The Σ–Π potential matrix for fine-structure transitions of a ²P atom

Premises and result

Student: A spherical partner has no direction of its own, and its interaction does not act on spin. How can it move a ²P atom from one fine-structure level to the other?

Lecturer: The line from the atom to the partner supplies a direction, and the orbital responds to it. Take that line as the z axis and hold the distance R fixed for now. Measure angular momenta in units of ħ. The atom has orbital angular momentum L = 1 and spin S = 1/2, so the quantum number j of J = L + S is 1/2 or 3/2. The projections on z are m for the orbital, ↑ or ↓ for the spin, and Ω for J.

We keep these six states and take them to be independent of R. The spin–orbit operator is proportional to L·S, with the same coefficient at every R. Put the zero of energy at the free j = 1/2 level and call the energy of the free j = 3/2 level Δ. The Hamiltonian H is the spin–orbit energy plus an interaction V that acts on the orbital and leaves the spin alone.

Student: Suppose the partner is a hydrogen molecule. It has an axis, so I doubt that you may call it spherical.

Lecturer: It is a premise that the partner has closed shells and stays in one vibrational state with rotational quantum number N = 0. That rotational wave function is the same for every orientation, so V is the uniform average of the interaction over the direction of the molecular axis. Before averaging, the interaction is unchanged when the atom's electrons and the molecular axis are turned together about z, or reflected together in a plane containing z. The average removes the molecular axis. Hence V is unchanged when these operations act on the atom's electrons alone, and that is what a spherical partner means here.

Let V_Σ(R) be the expectation value of V for m = 0 and V_Π(R) its value for m = 1, and define

D = V_Σ − V_Π.

Name three of the coupled states |j, Ω⟩:

a = |1/2, 1/2⟩,  b = |3/2, 1/2⟩,  c = |3/2, 3/2⟩.

Fix the phases so that the overlap with the state |m = 0, ↑⟩ is negative for a and positive for b. We shall prove that H is diagonal in Ω, with the elements

H_aa = (V_Σ + 2V_Π)/3,
H_bb = Δ + (2V_Σ + V_Π)/3,
H_ab = H_ba = −(√2/3) D,
H_cc = Δ + V_Π,    (1)

and that the three states of negative Ω repeat this matrix.

First route: symmetry and projectors

Student: A Hermitian operator on three orbital states has nine real parameters. Why should two potentials be enough?

Lecturer: Because V is unchanged by rotations about z, it commutes with L_z. The three orbital states have different m, so V is diagonal in them. Reflection in a plane containing z exchanges m = 1 with m = −1, up to a phase, so their diagonal elements are equal. Two numbers remain, and

V = V_Π + D Q,  Q = 1 − L_z².    (2)

The operator Q is 1 for m = 0 and 0 for m = ±1. It is the projector on the Σ orbital.

The spin–orbit energy is a multiple of a projector too. Squaring J = L + S gives L·S = [j(j + 1) − 11/4]/2, which is 1/2 for j = 3/2 and −1 for j = 1/2. Therefore

K = (2/3)(1 + L·S)

is 1 on the j = 3/2 level and 0 on the j = 1/2 level, and

H = V_Π + D Q + Δ K.    (3)

Both Q and K commute with J_z, so H does not connect different Ω.

Student: You still have to change from the uncoupled to the coupled basis, and for that you need a table of Clebsch–Gordan coefficients.

Lecturer: One expectation value will replace the table. Write

L·S = L_z S_z + (L₊S₋ + L₋S₊)/2.

Start with Ω = 3/2, where there is a single state, |m = 1, ↑⟩. Both ladder terms annihilate it, so L·S = 1/2 and K = 1. It has Q = 0. Equation (3) then gives H_cc = Δ + V_Π.

The space with Ω = 1/2 has two dimensions. It is spanned by |0, ↑⟩ and |1, ↓⟩, and equally by a and b. Write |Σ⟩ for |0, ↑⟩. Within this space

Q = |Σ⟩⟨Σ|,  K = |b⟩⟨b|.

Now take the expectation value of L·S in |Σ⟩. The term L_z S_z gives zero because m = 0. The ladder terms change m and so have no diagonal element. Thus ⟨Σ|K|Σ⟩ = 2/3, which says that |⟨b|Σ⟩|² = 2/3. Completeness leaves |⟨a|Σ⟩|² = 1/3. With our phases,

⟨a|Σ⟩ = −√(1/3),  ⟨b|Σ⟩ = √(2/3).

Each element of Q is a product of two such overlaps:

Q_aa = 1/3,  Q_bb = 2/3,  Q_ab = −√2/3.    (4)

Insert these in (3). You get H_aa = V_Π + D/3, H_bb = Δ + V_Π + 2D/3 and H_ab = −(√2/3)D, which are the elements in (1). For negative Ω, repeat the argument with |−1, ↓⟩ and |0, ↓⟩. The expectation values are the same, and with the same rule for the phases so is the matrix.

Student: The minus sign looks arbitrary, and I could easily confuse √2/3 with √(2/3).

Lecturer: The sign is a convention, since replacing a by −a reverses it. The magnitude is fixed. A projector on one state in a space of two dimensions has determinant zero, so |Q_ab|² = Q_aa Q_bb = 2/9. The root covers the 2 and leaves the 3 outside.

Second route: multipoles and angular integrals

Student: That argument never showed me a force acting on an electron. Can you get the matrix from a potential, without using the projectors?

Lecturer: Take one p electron outside a closed core, with a normalised radial function u(r) that is the same in all six states. Let ϑ and φ be its polar angles about z, and n the unit vector in its direction. Let the partner act through a local potential W(r, ϑ; R), independent of φ by the axial symmetry. Average over the radial motion and expand in Legendre polynomials:

w(ϑ) = ∫ u(r)² W(r, ϑ; R) r² dr = Σ_λ V_λ(R) P_λ(cos ϑ).

Here the sum runs over λ = 0, 1, 2, and so on. The matrix element between two normalised angular spinors ψ and ψ′ is the integral of w ψ†ψ′ over the sphere. For different Ω the product ψ†ψ′ carries a factor exp[i(Ω′ − Ω)φ], and the integral over φ vanishes.

Student: Your series is infinite. If you stop at P₂, you have made a new approximation.

Lecturer: The higher terms drop out by orthogonality. A p function is linear in the components of n, so a product of two is an even polynomial of second degree. Such a polynomial contains spherical harmonics of rank 0 and rank 2 and no others. Within the p states we may therefore put

w = V₀ + V₂ P₂(cos ϑ),  P₂(cos ϑ) = (3 cos²ϑ − 1)/2.

Over the sphere the mean of P₂ is 0 and the mean of P₂² is 1/5. That gives one rule for every integral we need:

if ψ†ψ′ = (p + q P₂)/(4π), the element is p V₀ + q V₂/5.    (5)

The m = 0 orbital has the density 3 cos²ϑ/(4π) = (1 + 2P₂)/(4π). Each m = ±1 orbital has the density 3 sin²ϑ/(8π) = (1 − P₂)/(4π). By (5),

V_Σ = V₀ + 2V₂/5,  V_Π = V₀ − V₂/5,

and solving for the two coefficients gives

V₀ = (V_Σ + 2V_Π)/3,  V₂ = 5(V_Σ − V_Π)/3.    (6)

Student: Now you need the states of definite j. If you borrow the overlaps from the first route, the second is not independent.

Lecturer: We build them afresh. Let σ be the vector of Pauli matrices. The operator σ·n is unchanged when position and spin are rotated together, so it commutes with J. Apply it to the constant spinor (1, 0)/√(4π), whose two entries are the ↑ and ↓ components. That spinor is an s state with j = 1/2 and Ω = 1/2, so the result has the same j and Ω. Its components are linear in n, so it is a p state, and it is normalised because (σ·n)² = 1. With the sign that our convention requires,

ψ_a = −(cos ϑ, sin ϑ e^(iφ))/√(4π).

Any p spinor with Ω = 1/2 has the form (f cos ϑ, g sin ϑ e^(iφ)) with constants f and g. The one with j = 3/2 is orthogonal to ψ_a. The means of cos²ϑ and sin²ϑ are 1/3 and 2/3, so orthogonality requires f + 2g = 0. After normalising,

ψ_b = (2 cos ϑ, −sin ϑ e^(iφ))/√(8π).

For Ω = 3/2 the spin must be up and the orbital must have m = 1:

ψ_c = −√(3/(8π)) (sin ϑ e^(iφ), 0).

Multiply them out:

ψ_a†ψ_a = 1/(4π),
ψ_b†ψ_b = (1 + 3 cos²ϑ)/(8π) = (1 + P₂)/(4π),
ψ_a†ψ_b = −(2 cos²ϑ − sin²ϑ)/(4π√2) = −√2 P₂/(4π),
ψ_c†ψ_c = (1 − P₂)/(4π).

Rule (5) turns these into

V_aa = V₀,  V_bb = V₀ + V₂/5,
V_ab = −√2 V₂/5,  V_cc = V₀ − V₂/5.    (7)

By (6), V₂/5 = D/3. Add the free-atom energies, 0 for a and Δ for b and c, and (7) becomes (1). The states of negative Ω follow by time reversal, which takes a spinor (ψ₁, ψ₂) to (−ψ₂*, ψ₁*). This replaces each product ψ†ψ′ by its complex conjugate. All four products are real, so the matrix repeats.

Student: The j = 1/2 state has a spherical density. It seems contradictory that the anisotropy can drive the atom out of it.

Lecturer: The spherical density removes V₂ from the diagonal element V_aa. A transition is governed by the product ψ_a†ψ_b, which is a pure P₂. So V₂ supplies the whole coupling, while V₀ shifts all six states equally and couples none of them.

What each route assumes

Student: The answers agree, but the two arguments might share the same weak point. Which premises are common?

Lecturer: Both use a space of six states that do not depend on R, a splitting Δ that does not depend on R, an interaction that does not act on spin, and a partner that stays in one spherical state. Their agreement checks the algebra under these premises and does not test the premises themselves. Neither route uses the sign of Δ or the size of D/Δ.

The first route adds no picture of the electrons. It uses L = 1, S = 1/2, and the invariance of V under rotations about z and under reflection. So it holds for a ²P term of any configuration, including a p shell with one hole, and for a nonlocal V. It needs the reflection as a separate condition, because a term proportional to L_z is axially symmetric and yet would split m = 1 from m = −1. It takes V_Σ and V_Π as inputs.

The second route assumes one active electron, a common radial function and a local potential. A local potential independent of φ already has the reflection symmetry. In return for the stronger premises, this route gives V₀ and V₂, and hence V_Σ and V_Π, as integrals over W.

Student: Then I may not write V₀ + V₂P₂ for an atom with several active electrons.

Lecturer: You may, if you read P₂ as an operator on the three orbital states. Its expectation values were 2/5 for m = 0 and −1/5 for m = ±1, so there it equals (2 − 3L_z²)/5. Define V₀ and V₂ by (6). Then

V₀ + V₂(2 − 3L_z²)/5 = V_Π + D(1 − L_z²),

which is (2). The form with V₀ and V₂ thus holds under the weaker premises of the first route.

Where the transitions occur

Student: The coupling in (1) grows with |D|. I would expect transitions to occur where |D| is largest, with Δ playing no part in the location.

Lecturer: Diagonalise the block before deciding. Take Δ > 0 from here on. The diagonal elements differ by Δ + D/3, so the eigenvalues are

E± = (V_Σ + V_Π + Δ)/2 ± G/2,
G² = (Δ + D/3)² + 8D²/9 = Δ² + 2ΔD/3 + D².    (8)

The eigenvectors, called the adiabatic states, are

|−⟩ = cos χ |a⟩ + sin χ |b⟩,
|+⟩ = −sin χ |a⟩ + cos χ |b⟩,

where the mixing angle χ vanishes at D = 0 and obeys

G cos 2χ = Δ + D/3,  G sin 2χ = (2√2/3) D.

Differentiating tan 2χ gives

dχ/dD = (√2/3) Δ/G².    (9)

As D/Δ tends to zero, the adiabatic states become the states of definite j. As D/Δ tends to +∞, cos 2χ tends to 1/3 and the lower state becomes the Π state |1, ↓⟩. As D/Δ tends to −∞, cos 2χ tends to −1/3 and the lower state becomes the Σ state. In both of these limits the eigenvectors stop turning, however large H_ab grows.

Student: Why should the turning be what matters?

Lecturer: Add the premise that the nuclei follow a classical head-on path R(t). The axis then stays fixed and Ω is conserved, so an atom with Ω = ±3/2 keeps j = 3/2. For Ω = 1/2, expand the state in |−⟩ and |+⟩, with amplitudes A₋ and A₊ multiplying the phase factors exp(−i∫E± dt/ħ). Since d|−⟩/dχ = |+⟩ and d|+⟩/dχ = −|−⟩, the Schrödinger equation becomes

dA₊/dt = −(dχ/dt) e^(iΦ) A₋,
dA₋/dt = (dχ/dt) e^(−iΦ) A₊,

with Φ = ∫G dt/ħ. Write |A₊| = sin β and |A₋| = cos β. The modulus of A₊ cannot change faster than A₊ itself, so

|dβ/dt| ≤ |dχ/dt|.    (10)

On any stretch of the path, and at any speed, the change in β is at most the angle through which the eigenvectors turn.

Student: For negative D the gap in (8) is smallest at D = −Δ/3, and the diagonal elements cross at D = −3Δ. Neither of those is |D| = Δ.

Lecturer: The turning per unit distance is (9) multiplied by dD/dR, so it depends on the shape of D as well. Assume an exponential with range ℓ, and let R₁ be the distance at which |D| = Δ:

D = ±Δ e^(−s),  s = (R − R₁)/ℓ.

Then G² = 2Δ² e^(−s) (cosh s ± 1/3), and (9) gives

|dχ/dR| = 1/[√2 ℓ (3 cosh s ± 1)].    (11)

For either sign this is largest at s = 0, where |V_Σ − V_Π| equals the spin–orbit splitting, and it falls off as e^(−|s|) on both sides. It drops to half its height at cosh s = 7/3 for positive D and at cosh s = 5/3 for negative D. By (10), transfer between the adiabatic states is localised around R₁ within the envelope (11).

Student: Then the inner part of the path has no influence on the outcome?

Lecturer: It contributes to the phase between the inward and outward passages. You can see the effect in the limit Δ → 0 on a fixed path. The block is then V_Π + D Q, which commutes with itself at different times. Apart from an overall phase, the evolution operator is

exp(−iηQ) = 1 + (e^(−iη) − 1) Q,  η = ∫D dt/ħ,

where Q² = Q was used. With (4), the probability of going from j = 1/2 to j = 3/2 in this limit is (8/9) sin²(η/2), and η collects contributions from the whole path.

A model collision

Student: How narrow is that zone in numbers?

Lecturer: Take a model of a dopant atom with one p electron in hydrogen process gas, with the molecule held in N = 0, and quote energies as wavenumbers. Assume a splitting Δ of 17 cm⁻¹. Assume also D = ±D₀ exp(−R/ℓ), with D₀ = 50000 cm⁻¹ and ℓ = 0.5 Å. The results belong to this model. The peak of (11) lies at R₁ = ℓ ln(D₀/Δ) = 3.99 Å. For positive D, three points along the inward path are:

D/Δ = 1/10: R = 5.14 Å, G = 17.6 cm⁻¹, sin²χ = 0.00207, |dχ/dR| = 0.0876 Å⁻¹.

D/Δ = 1: R = 3.99 Å, G = 27.8 cm⁻¹, sin²χ = 0.0918, |dχ/dR| = 0.354 Å⁻¹.

D/Δ = 10: R = 2.84 Å, G = 176 cm⁻¹, sin²χ = 0.291, |dχ/dR| = 0.0876 Å⁻¹.

The element H_ab grows in magnitude from the first point to the last, yet the eigenvectors turn at the same rate per unit distance at both. An atom that enters with j = 1/2 starts with β = χ = 0. By (10), it reaches the first point with a population of at most 0.00207 in the upper adiabatic state.

The full width of (11) at half height is 1.49 Å for positive D and 1.10 Å for negative D. Of the total angle through which the eigenvectors turn as |D|/Δ goes from zero to infinity, the interval from 1/10 to 10 holds 85.2% for positive D and 89.8% for negative D.

For either sign of D the eigenvectors turn fastest at R₁ = 3.99 Å, where |D| = Δ, and the turning dies away at shorter distances although the coupling keeps growing. The figure shows the rate (11) against R for Δ = 17 cm⁻¹, D₀ = 50000 cm⁻¹ and ℓ = 0.5 Å, with the outer vertical lines at |D|/Δ = 10 and 1/10. The peak for negative D is narrower and twice as high, because the gap G at R₁ is smaller for that sign.

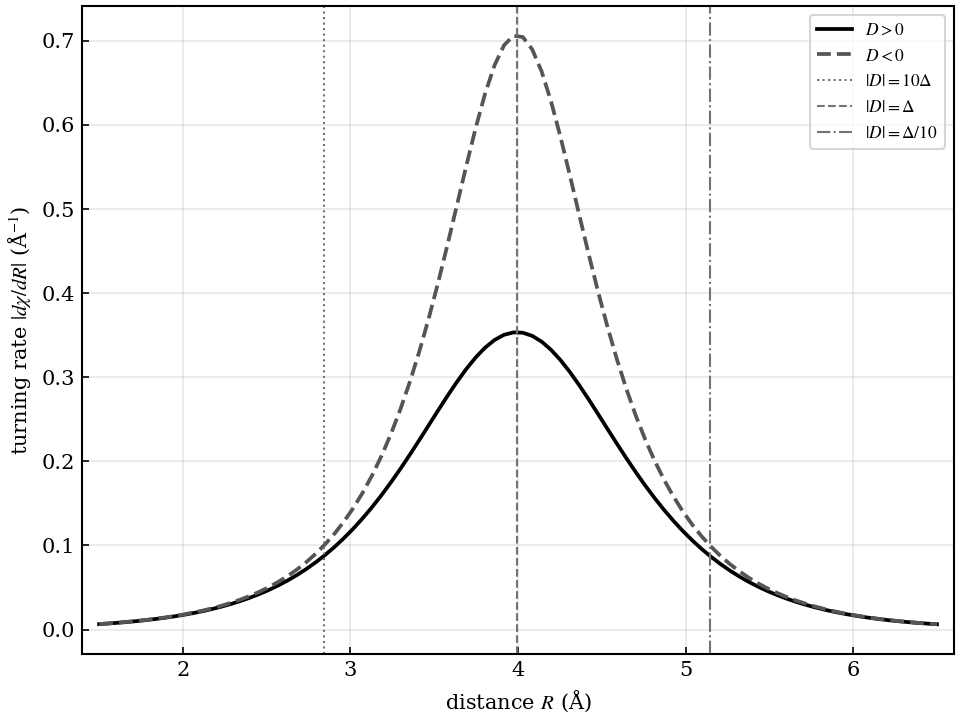

